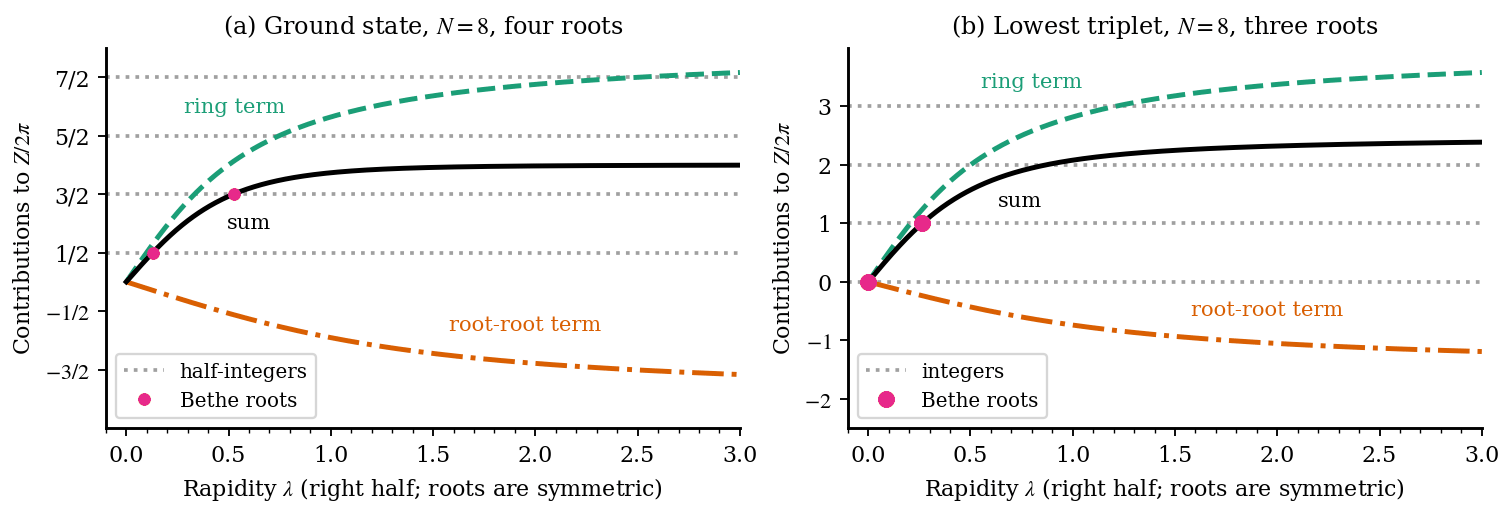

**Figure 1.** Counting function $Z(\lambda)/2\pi$ (solid) for the antiferromagnetic spin-1/2 Heisenberg ring with $N=8$ sites, from numerical solutions of the Bethe equations. It is the sum of a ring term, $(N/\pi)\arctan 2\lambda$ (dashed), and a root-root term, $-(1/\pi)\sum_k\arctan(\lambda-\lambda_k)$ (dash-dotted), where the $\lambda_k$ are the $M$ Bethe roots. Dotted lines mark the allowed quantum numbers: half-integers for $M=4$ (a), integers for $M=3$ (b). Circles mark the roots with $\lambda\ge0$; all curves are odd in $\lambda$.

The ground state has no vacancies because the roots themselves limit the number of available places. A place exists wherever the solid curve meets a dotted line. In Fig. 1a the ring term alone crosses every half-integer line drawn above zero, which would give eight places on the full axis. The root-root term pulls the sum down to a plateau. Since each arctangent tends to $\pi/2$, the plateau lies at $(N-M)/2=2$, below the third of these lines. Only four places remain, and the four roots fill them.

The triplet has one root fewer, yet it acquires two vacancies. Follow the solid curve in Fig. 1b beyond its last circle: it meets one more dotted line, and no root sits there. The curve is still rising at the right edge, but its limit is $(8-3)/2=5/2$, so it never reaches the next integer. Together with the mirror half, this gives five places for three roots. Removing a root thus acts twice: it leaves one fewer place occupied, and it weakens the root-root term enough to admit one additional place. For consecutively filled real roots the same count gives $(N-M)-M=N-2M=2S$ vacancies, where $S$ is the total spin. This matches the picture of the triplet as two spinons, each carrying spin 1/2.